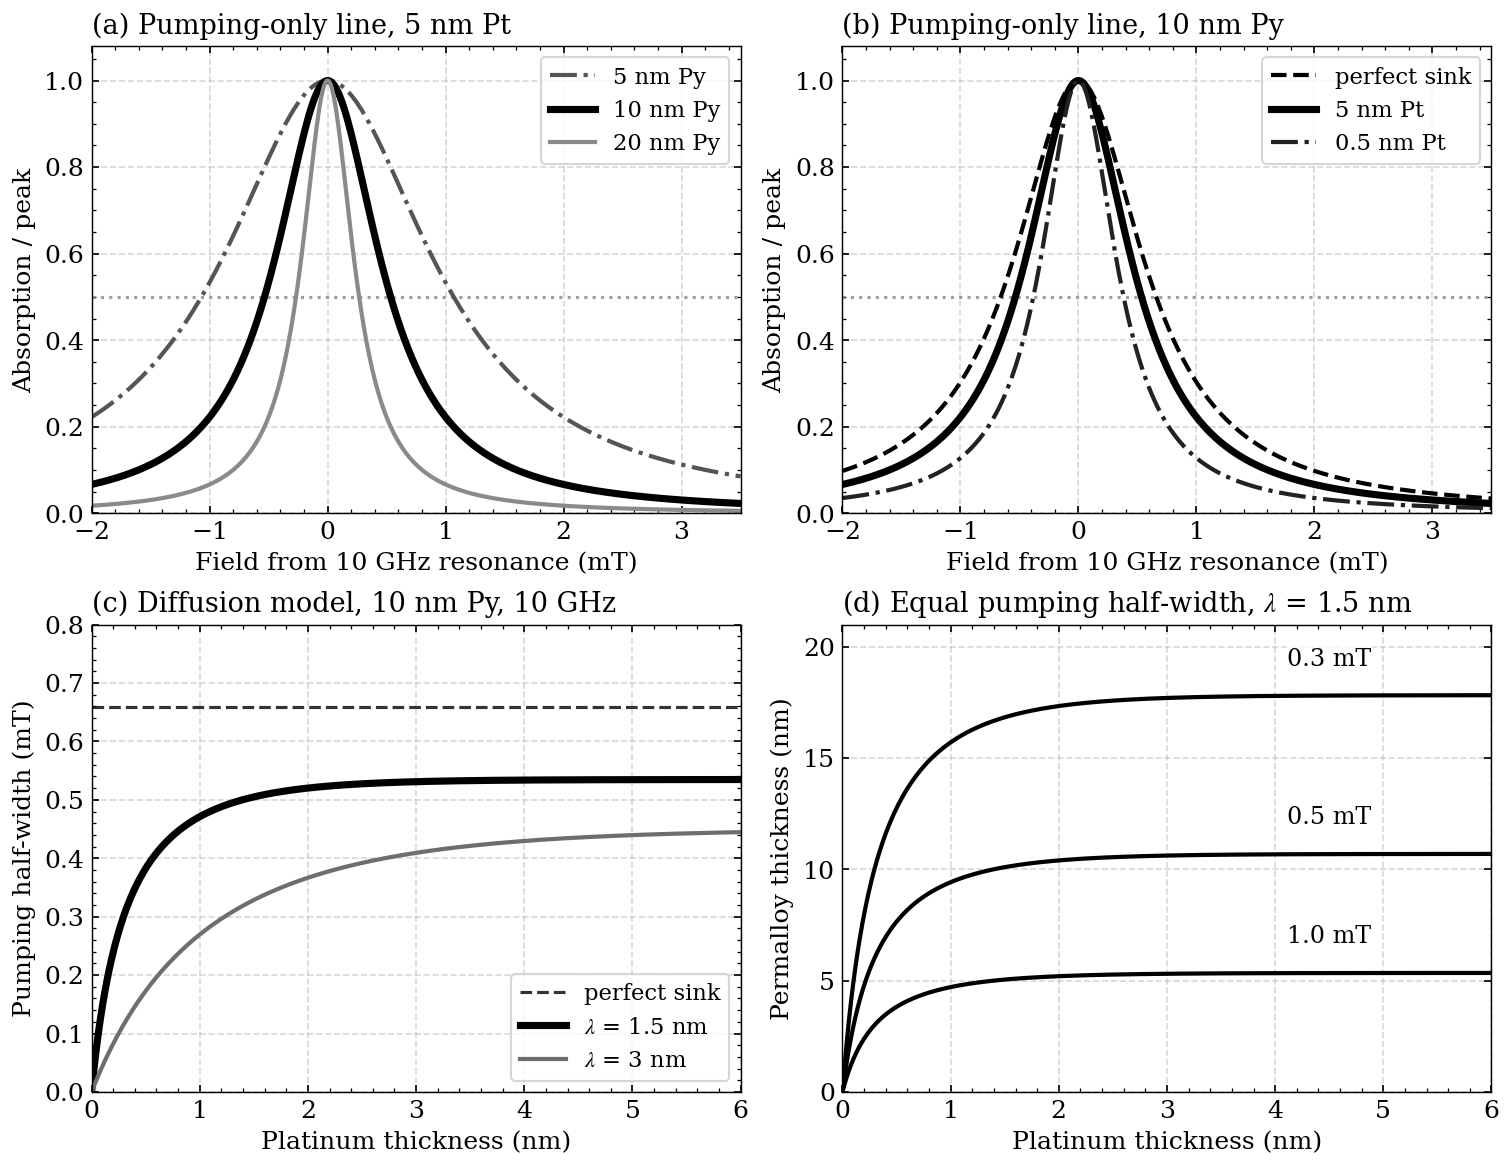

An optical absorber is a useful neighbour for platinum on permalloy. Light without surface reflection enters a slab and decays, and a few absorption lengths take essentially all of it, whatever the material. Platinum likewise absorbs the spin current pumped out by the precessing magnet, and this loss broadens the magnetic resonance.

**What carries over.** There is a decay length, here the spin diffusion length $\lambda$, and extra thickness soon stops helping. In panel (c), the thick black curve is nearly flat beyond two of its decay lengths, at 3 nm.

**What changes.** Spin diffuses, so some of it wanders back into the magnet. The plateau therefore stays below the dashed perfect-sink line: about 0.53 against 0.66 mT, so a fifth of the pumped spin returns however thick the platinum is.

A longer decay length also costs more than extra material. Take the height that the grey curve reaches at the right edge of (c) and move left to the thick black curve. Less than a nanometre of the short-$\lambda$ metal does the work of 6 nm of the other. The two curves share the same conductivity $\sigma$ and the same interface. In this diffusion model $\lambda$ sets the thickness needed, while $\lambda/\sigma$ sets the ceiling. A metal with both quantities doubled would need twice the thickness but reach the same plateau. For a strong spin sink, then, look for a small $\lambda/\sigma$, not just a small $\lambda$.

**Choosing the layers.** Suppose you want pumping to add a half-width of 0.5 mT at 10 GHz, reproducibly from sample to sample.

1. Set the platinum to 3 nm. An error of 1 nm either way then changes the half-width by about 2 % at most.
2. In panel (d), follow the 0.5 mT curve (its label sits above it) to 3 nm of platinum and read the permalloy thickness on the left axis.
3. Put your deposition control into that layer. The loss passes through the interface but is shared by the whole magnet, so the half-width goes as one over the permalloy thickness, as the three lines in (a) show. An error of 1 nm here costs about 10 %.

If you need only 0.3 mT, move up to the top curve of (d) and keep the platinum at 3 nm. Keeping 10 nm of permalloy and thinning the platinum instead would put you on the steep left flank of that curve, at roughly one atomic layer of platinum.

Treat these thicknesses as starting values. The material parameters are rough typical ones, and diffusion is doubtful in platinum this thin, where the mean free path may rival $\lambda$. The widths also cover pumping alone; a measured line adds the permalloy's own damping and any broadening from inhomogeneity.